\section*{Response of the $s$-limit of Li$^+$: margin comments on the Temkin--Poet model}

\paragraph{The question.}
Two nonrelativistic electrons move about a fixed point nucleus of charge $Z$. We use atomic units, so energies are in hartree. In the Temkin--Poet model, or $s$-limit, the spatial wave function depends on the radii $r_1$, $r_2$ and on no angle. The reference case is the singlet ground state of Li$^+$, with $Z=3$. In which direction, and by how much, does its energy move when
\begin{enumerate}
\item a contact repulsion $\delta(r_1-r_2)$ is added,
\item the charge acting on the outer electron, or that acting on the inner one, is raised by $d=0.1$,
\item the nuclear charge becomes $4$ (Be$^{2+}$) or $1$ (H$^-$),
\item the singlet is replaced by the triplet?
\end{enumerate}
Each answer is first predicted from the separated equation and then calculated by diagonalisation.

\paragraph{At ``the repulsion becomes $1/r_>$''.}
Between functions that contain no angle, $1/r_{12}$ acts through its average over the angle $\theta$ between the position vectors. With $r_>$ the larger radius,
\begin{equation}
\frac12\int_{-1}^{1}\frac{d\cos\theta}{\sqrt{r_1^2+r_2^2-2r_1r_2\cos\theta}}
=\frac{r_1+r_2-|r_1-r_2|}{2r_1r_2}=\frac1{r_>}.
\end{equation}
Let $\Psi$ be $r_1r_2$ times the wave function. It has the measure $dr_1dr_2$, vanishes on both axes and obeys
\begin{equation}
\Big[-\tfrac12\partial_1^2-\tfrac12\partial_2^2-\frac Z{r_1}-\frac Z{r_2}+\frac1{r_>}\Big]\Psi=E\Psi .
\end{equation}

\paragraph{At ``the equation separates''.}
In the wedge $W$, defined by $r_1>r_2>0$, electron 1 is the outer one and $r_>=r_1$. There
\begin{equation}\label{sep}
[h_a(r_1)+h_b(r_2)]\Psi=E\Psi,\qquad h_c=-\frac12\frac{d^2}{dr^2}-\frac cr ,
\end{equation}
with $a=Z-1$ and $b=Z$. In the other half of the quadrant the two charges are exchanged, so the separation holds piece by piece. We let $a$ and $b$ vary independently, which describes a nuclear charge $b$ and a repulsion $(b-a)/r_>$.

The potential is continuous across the diagonal $r_1=r_2$, and so are $\Psi$ and its gradient. The singlet is symmetric under exchange of the radii and the triplet antisymmetric. It therefore suffices to solve \eqref{sep} in $W$ with
\begin{equation}\label{bc}
(\partial_1-\partial_2)\Psi=0\ \ \text{(singlet)},\qquad \Psi=0\ \ \text{(triplet)}\qquad\text{on } r_1=r_2 .
\end{equation}

\paragraph{At ``a sum and integral of products''.}
Let $u_\epsilon$ solve $h_bu=\epsilon u$ with $u(0)=0$; these are the bound states at $\epsilon_n=-b^2/(2n^2)$ and the continuum $\epsilon>0$. Let $v_{E-\epsilon}$ solve $h_av=(E-\epsilon)v$, decaying for $E<\epsilon$ and outgoing for $E>\epsilon$. Wherever it converges and may be differentiated term by term,
\begin{equation}
\Psi=\sum_nA_n\,v_{E-\epsilon_n}(r_1)\,u_{\epsilon_n}(r_2)+\int_0^\infty d\epsilon\,A(\epsilon)\,v_{E-\epsilon}(r_1)\,u_\epsilon(r_2)
\end{equation}
solves \eqref{sep} for arbitrary coefficients. For a collision of an electron with Li$^{2+}$ one adds an incoming product. For a bound state $E$ lies below the ionisation limit $-b^2/2$, and every $v$ decays.

It is the condition \eqref{bc} that couples the coefficients, and for $a\ne b$ no single product meets it. The triplet would need $v(r)u(r)=0$ for all $r$. The singlet would need $v'u=vu'$, hence $v\propto u$; subtracting the two radial equations then gives $(b-a)/r=E-2\epsilon$, which fails because the right side is constant.

\paragraph{At ``the response follows from the energy functional''.}
For real $\Psi$ vanishing at $r_2=0$, let $E(a,b,g)$ be the minimum of
\begin{equation}\label{Q}
Q[\Psi]=\frac{\int_W\big[\tfrac12|\nabla\Psi|^2-(a/r_1+b/r_2)\Psi^2\big]dr_1dr_2+\tfrac g2\int_0^\infty\Psi(r,r)^2dr}{\int_W\Psi^2\,dr_1dr_2}.
\end{equation}
For a symmetric function the last term is the expectation value of $g\,\delta(r_1-r_2)$; the factor $\tfrac12$ appears because $W$ holds half the norm. Varying $\Psi$ and integrating by parts gives \eqref{sep} inside $W$ and
\begin{equation}\label{robin}
(\partial_1-\partial_2)\Psi=g\Psi\qquad\text{on } r_1=r_2 .
\end{equation}
Thus $g=0$ is the singlet. The triplet, written $g=\infty$, is the minimum over functions that vanish on the diagonal.

Three rules follow. First, for an isolated nondegenerate level the Hellmann--Feynman theorem gives, with averages taken over $W$,
\begin{equation}\label{HF}
\frac{\partial E}{\partial a}=-\Big\langle\frac1{r_1}\Big\rangle,\quad
\frac{\partial E}{\partial b}=-\Big\langle\frac1{r_2}\Big\rangle,\quad
\frac{\partial E}{\partial g}=D\equiv\frac{\int_0^\infty\Psi(r,r)^2dr}{2\int_W\Psi^2\,dr_1dr_2}.
\end{equation}
These fix the signs. Second, $E$ is a minimum of functions linear in $a$, $b$ and $g$, so it is concave and lies below its tangents. Third, rescaling both radii gives $E(\kappa a,\kappa b,\kappa g)=\kappa^2E(a,b,g)$ for $\kappa>0$.

\paragraph{At ``expand in $1/Z$''.}
Take $g=0$ or $\infty$ and scale $b$ to 1. The operator becomes $h_1(r_1)+h_1(r_2)+\eta/r_1$ with $\eta=(b-a)/b$, which is $1/Z$ for the ion. At $\eta=0$ the lowest level is isolated and nondegenerate for either spin, so by the Kato--Rellich theorem it has a power series for small $\eta$:
\begin{equation}\label{series}
E=E_0b^2+E_1b(b-a)+E_2(b-a)^2+E_3\frac{(b-a)^3}{b}+\dots
\end{equation}
Here $E_1=\langle1/r_1\rangle_0$, the average in the unperturbed state $\psi_0$.

For the singlet, $\psi_0=r_1r_2e^{-r_1-r_2}$ and $E_0=-1$. Put $s=r_1+r_2$ and $x=(r_1-r_2)/s$, so that $W$ is $s>0$, $0<x<1$, and $dr_1dr_2=\tfrac12s\,ds\,dx$. The weight $\psi_0^2\,dr_1dr_2$ is then proportional to $s^5e^{-2s}(1-x^2)^2ds\,dx$, and each average factorises:
\begin{equation}\label{mom}
E_1=\Big\langle\frac1{r_1}\Big\rangle_0=\frac58,\quad
\langle r_1\rangle_0=\frac{63}{32},\quad
\langle r_2\rangle_0=\frac{33}{32},\quad
\Big\langle\frac{r_2}{r_1}\Big\rangle_0=\frac9{16}.
\end{equation}

\paragraph{At ``the second-order term''.}
Insert $\psi_0(1+\eta F)$ into \eqref{Q}. One integration by parts, whose boundary term vanishes under either condition \eqref{bc}, gives
\begin{equation}
Q=E_0+\eta E_1+\eta^2\Big[\tfrac12\langle|\nabla F|^2\rangle_0+2\langle F/r_1\rangle_0-2E_1\langle F\rangle_0\Big]+O(\eta^3).
\end{equation}
Since $Q\ge E$ and the first two terms agree with \eqref{series}, the bracket is an upper bound on $E_2$. Give each electron of the separated problem its own adjustment, $F=c_1r_1+c_2r_2$, and define $C_j=\langle r_j/r_1\rangle_0-E_1\langle r_j\rangle_0$. The bracket becomes $\sum_j(\tfrac12c_j^2+2c_jC_j)$, which is least at $c_j=-2C_j$. Hence
\begin{equation}\label{bound}
E_2\le\tilde E_2=-2\,(C_1^2+C_2^2).
\end{equation}
For the singlet, \eqref{mom} yields $C_1=-0.2305$, $C_2=-0.0820$ and $\tilde E_2=-0.1197$.

To first order in $\eta$, the factor $1+\eta F$ changes the two decay constants from $Z$ to $Z-c_1$ and $Z-c_2$, with $c_1=0.461$ and $c_2=0.164$. In this trial function the unit of screening that \eqref{sep} assigns to the outer electron is thus reduced and partly passed to the inner one. Our predictions use the truncated series
\begin{equation}\label{est}
\tilde E(a,b)=E_0b^2+E_1b(b-a)+\tilde E_2(b-a)^2 ,
\end{equation}
which for the reference case gives $-7.2447$.

\paragraph{At ``by diagonalisation''.}
The calculation minimises \eqref{Q} over combinations of the functions
\begin{equation}\label{basis}
s^{p+2}e^{-ks/2}\,(1-x^2)\,x^q,\qquad p=0,\dots,5 .
\end{equation}
For finite $g$ we take $q=0,\dots,5$ and $k=a+b$. Condition \eqref{robin} need not be imposed, since it arises from the variation. For the triplet we take $q=1,\dots,6$ and $k=a+b/3$. With
\begin{equation}
\tfrac12|\nabla\Psi|^2=\Big(\partial_s\Psi-\frac xs\,\partial_x\Psi\Big)^2+\frac{(\partial_x\Psi)^2}{s^2},\qquad
\frac1{r_{1,2}}=\frac{2}{s(1\pm x)},
\end{equation}
every matrix element is a sum of factorials times integrals of polynomials in $x$. The lowest root of the generalised eigenvalue problem, the Ritz value, is an upper bound on $E$. Every ``calculated'' response below is a difference of two Ritz values.

The reference case gives $E=-7.2525$. Ritz values at $b=1$ and $\eta=\pm0.05$, with $k=2$ held fixed, estimate the higher singlet coefficients:
\begin{equation}\label{fd}
\begin{aligned}
E_2&\approx\frac{E(\eta)+E(-\eta)+2}{2\eta^2}=-0.1253,\\
E_3&\approx\frac{E(\eta)-E(-\eta)-\tfrac54\eta}{2\eta^3}=-0.005.
\end{aligned}
\end{equation}
The first of these obeys the bound \eqref{bound}.

\paragraph{Change 1: a contact repulsion, $g=0\to1$.}
\emph{Reasoning.} By \eqref{HF} the energy rises. To find the end point, consider the product of the two Coulomb ground states,
\begin{equation}
\phi=r_1r_2\,e^{-ar_1-br_2}.
\end{equation}
It solves \eqref{sep}, and on the diagonal $(\partial_1-\partial_2)\phi=(b-a)\phi$. So it meets \eqref{robin} with $g=b-a$. For $a,b>0$ it is normalisable and has no node, which makes it the ground state:
\begin{equation}\label{closed}
E(a,b,b-a)=-\tfrac12(a^2+b^2).
\end{equation}
For the ion $b-a=1$. The picture of one electron in the field $Z$ and one in the field $Z-1$ therefore belongs to the model with a unit contact repulsion added, and its energy for Li$^+$ is $-6.5$.

Integrating $\phi^2$ first over $r_1>r_2$ and then over $r_2$ gives the slope at this end point,
\begin{equation}\label{D}
D_\phi=\frac{6a^3}{10a^2+5ab+b^2}.
\end{equation}
Concavity requires the rise to be at least $D_\phi=0.608$. Subtracting \eqref{est} from \eqref{closed} predicts
\begin{equation}
\Delta E\approx\tfrac38Z-\tfrac12-\tilde E_2=0.745.
\end{equation}
The leading term is $D_\phi$ at $a=b=Z$, the first-order cost of the contact term.

\emph{Calculation.} At $g=1$ the Ritz value is $-6.50000$, in agreement with \eqref{closed}. The rise is $0.752$, above the lower bound. This is the energy by which the singlet lies below the sum of the two separated ground-state energies.

\paragraph{Change 2: one of the two charges, raised by $d$.}
\emph{Reasoning.} By \eqref{HF} either step lowers the energy. Since $r_2<r_1$ throughout $W$, the slope with respect to the inner charge is the steeper one. Two independent hydrogen-like electrons would respond by $-ad-d^2/2=-0.205$ and $-bd-d^2/2=-0.305$. To see how the diagonal alters this, differentiate \eqref{closed} with respect to $a$ and to $b$, remembering that $g=b-a$ moves too. With \eqref{HF},
\begin{equation}
\Big\langle\frac1{r_1}\Big\rangle_\phi=a-D_\phi,\qquad
\Big\langle\frac1{r_2}\Big\rangle_\phi=b+D_\phi .
\end{equation}
The diagonal thus transfers an amount $D_\phi$ of slope from the outer charge to the inner one. At $a=b=Z$, where $\phi$ is the unperturbed singlet, the two averages are $5Z/8$ and $11Z/8$. To leading order in $1/Z$ the inner charge is therefore $11/5$ times as effective as the outer one. We expect an outer response weaker than the hydrogen-like value and an inner response stronger than it. For the finite step, \eqref{est} gives
\begin{equation}
\begin{aligned}
\Delta_aE&\approx-\tfrac58Zd-\tilde E_2\,d(2-d)=-0.165,\\
\Delta_bE&\approx-\tfrac{11}8Zd+\tfrac58d-\tfrac38d^2+\tilde E_2\,d(2+d)=-0.379.
\end{aligned}
\end{equation}

\emph{Calculation.} The Ritz values change by $-0.163$ for the outer charge and by $-0.381$ for the inner charge, a ratio of $2.33$. Both depart from the hydrogen-like values in the expected direction. Raising $a$ at fixed $b$ weakens the repulsion to $(1-d)/r_>$, so the first number is also the response to that change.

\paragraph{Change 3: another nucleus, $Z\to Z'$.}
\emph{Reasoning.} Now $a$ and $b$ move together, and by \eqref{HF} the energy falls as $Z$ grows. The ionisation limit $-Z^2/2$ moves as well, so we follow the ionisation energy
\begin{equation}
I=-\tfrac12Z^2-E=\tfrac12Z^2-\tfrac58Z-E_2-\frac{E_3}Z-\dots
\end{equation}
Because $b-a$ stays equal to 1, the coefficient $E_2$ cancels from the response, and with it the error of $\tilde E_2$:
\begin{equation}\label{dI}
\Delta I=\tfrac12(Z'^2-Z^2)-\tfrac58(Z'-Z)+E_3\Big(\frac1Z-\frac1{Z'}\Big)+\dots
\end{equation}
The first two terms predict $2.875$ for Be$^{2+}$ and $-2.750$ for H$^-$. The estimate \eqref{fd} of $E_3$ is negative, so the third term suggests a result slightly below the prediction for Be$^{2+}$ and above it for H$^-$.

\emph{Calculation.} The ionisation energy of Li$^+$ is $2.7525$. It changes by $2.8744$ for Be$^{2+}$ and by $-2.738$ for H$^-$. Both remainders have the sign of the third term of \eqref{dI}.

For H$^-$ the outer charge is $a=0$, so the outer problem of \eqref{sep} has no bound state of its own. The truncated series gives $I\approx-\tfrac18-\tilde E_2=-0.0053$, which would mean no binding. The Ritz value, however, is $-0.514$, below $-\tfrac12$. Since it is an upper bound, the model does bind H$^-$. The prediction gets the large change $\Delta I$ to within 1 per cent and still misses the sign of the small ionisation energy that is left.

\paragraph{Change 4: singlet to triplet, $g=0\to\infty$.}
\emph{Reasoning.} Equation \eqref{sep} is unchanged. The functions admitted in \eqref{Q} are restricted to those that vanish on the diagonal, for which the contact term is zero. The triplet therefore lies at or above $E(a,b,g)$ for every finite $g$, and the rise is at least that of Change 1.

At $a=b=1$ the product of two $1s$ functions does not vanish on the diagonal. The lowest state that does combines two products, made of $1s$ and $2s$:
\begin{equation}
\psi_0^T=\sqrt2\,r_1r_2\Big[\big(1-\tfrac12r_1\big)e^{-r_1/2-r_2}-\big(1-\tfrac12r_2\big)e^{-r_1-r_2/2}\Big].
\end{equation}
It is normalised on $W$ and has $E_0^T=-\tfrac58$. With $r_2=yr_1$ the integrals over $r_1$ are factorials, and the remaining integrals over $0<y<1$ give $E_1^T=0.1879$, $\langle r_1\rangle_0=6.116$, $\langle r_2\rangle_0=1.384$ and $\langle r_2/r_1\rangle_0=0.2506$. Then \eqref{bound} yields $\tilde E_2^T=-0.0448$, and the predicted rise is
\begin{equation}
\Delta E\approx\tfrac38Z^2+\big(E_1^T-\tfrac58\big)Z+\tilde E_2^T-\tilde E_2=2.139.
\end{equation}
The first term is the cost of promoting one electron to $n=2$. The second is negative, because the promoted electron is farther out and $\langle1/r_>\rangle$ is smaller. This response grows as $Z^2$, whereas that of Change 1 grows as $Z$.

The distance of the triplet from the separated level with a $1s$ electron in the field $Z$ and a $2s$ electron in the field $Z-1$ is measured by a quantum defect $\mu$, defined by
\begin{equation}
E^T=-\frac{Z^2}2-\frac{(Z-1)^2}{2(2-\mu)^2}.
\end{equation}
Matching the terms linear in $Z$ with \eqref{series} gives $\mu=(2-8E_1^T)/Z+O(Z^{-2})$. Full screening would correspond to $E_1^T=\tfrac14$. The actual coefficient is smaller, so we predict a positive defect, $\mu\approx0.17$.

\emph{Calculation.} At $a=b=1$ the triplet basis gives $-0.6250$, to be compared with $-\tfrac58$. For Li$^+$ it gives $E^T=-5.109$, a rise of $2.143$, and $\mu=0.19$. The triplet lies above the level of Change 1 and below the separated $1s\,2s$ level, as predicted.

The contact strength $g$ links Changes 1 and 4, and the figure follows the Ritz value of $E(a,b,g)$ along it at fixed $a=2$ and $b=3$. The curve starts from the singlet energy $-7.2525$ and passes through $-6.5$ at $g=b-a=1$, where the product $\phi$ is exact and the tangent has slope $D_\phi=0.608$. Being concave, it bends away below this tangent, and it stays under the triplet level $-5.109$ for every finite $g$.

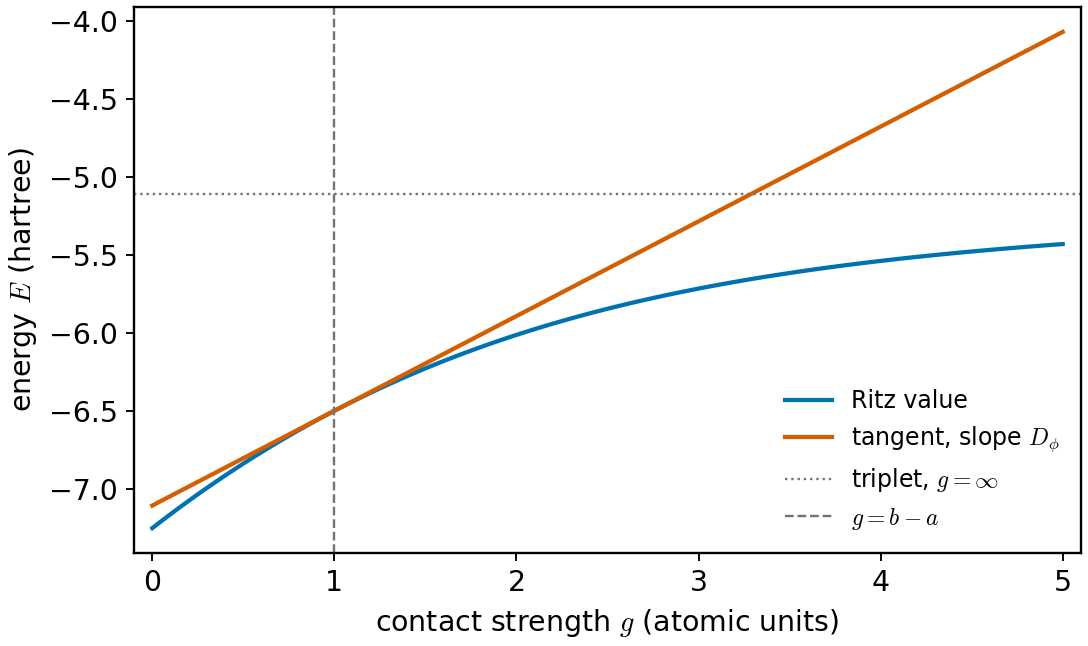

\paragraph{The answers side by side.}
All entries are in hartree and belong to the $s$-limit with a fixed nucleus.
\begin{center}
\begin{tabular}{llrr}
Change & Quantity & Predicted & Calculated\\
\hline
Contact repulsion & $\Delta E$ & $0.745$ & $0.752$\\
Outer charge raised & $\Delta E$ & $-0.165$ & $-0.163$\\
Inner charge raised & $\Delta E$ & $-0.379$ & $-0.381$\\
Li$^+\to$ Be$^{2+}$ & $\Delta I$ & $2.875$ & $2.874$\\
Li$^+\to$ H$^-$ & $\Delta I$ & $-2.750$ & $-2.738$\\
Singlet $\to$ triplet & $\Delta E$ & $2.139$ & $2.143$\\
\end{tabular}
\end{center}
Each of the six predictions, built from hydrogen-like functions on the wedge, has the sign of the value calculated in the basis \eqref{basis} and lies within 2 per cent of it.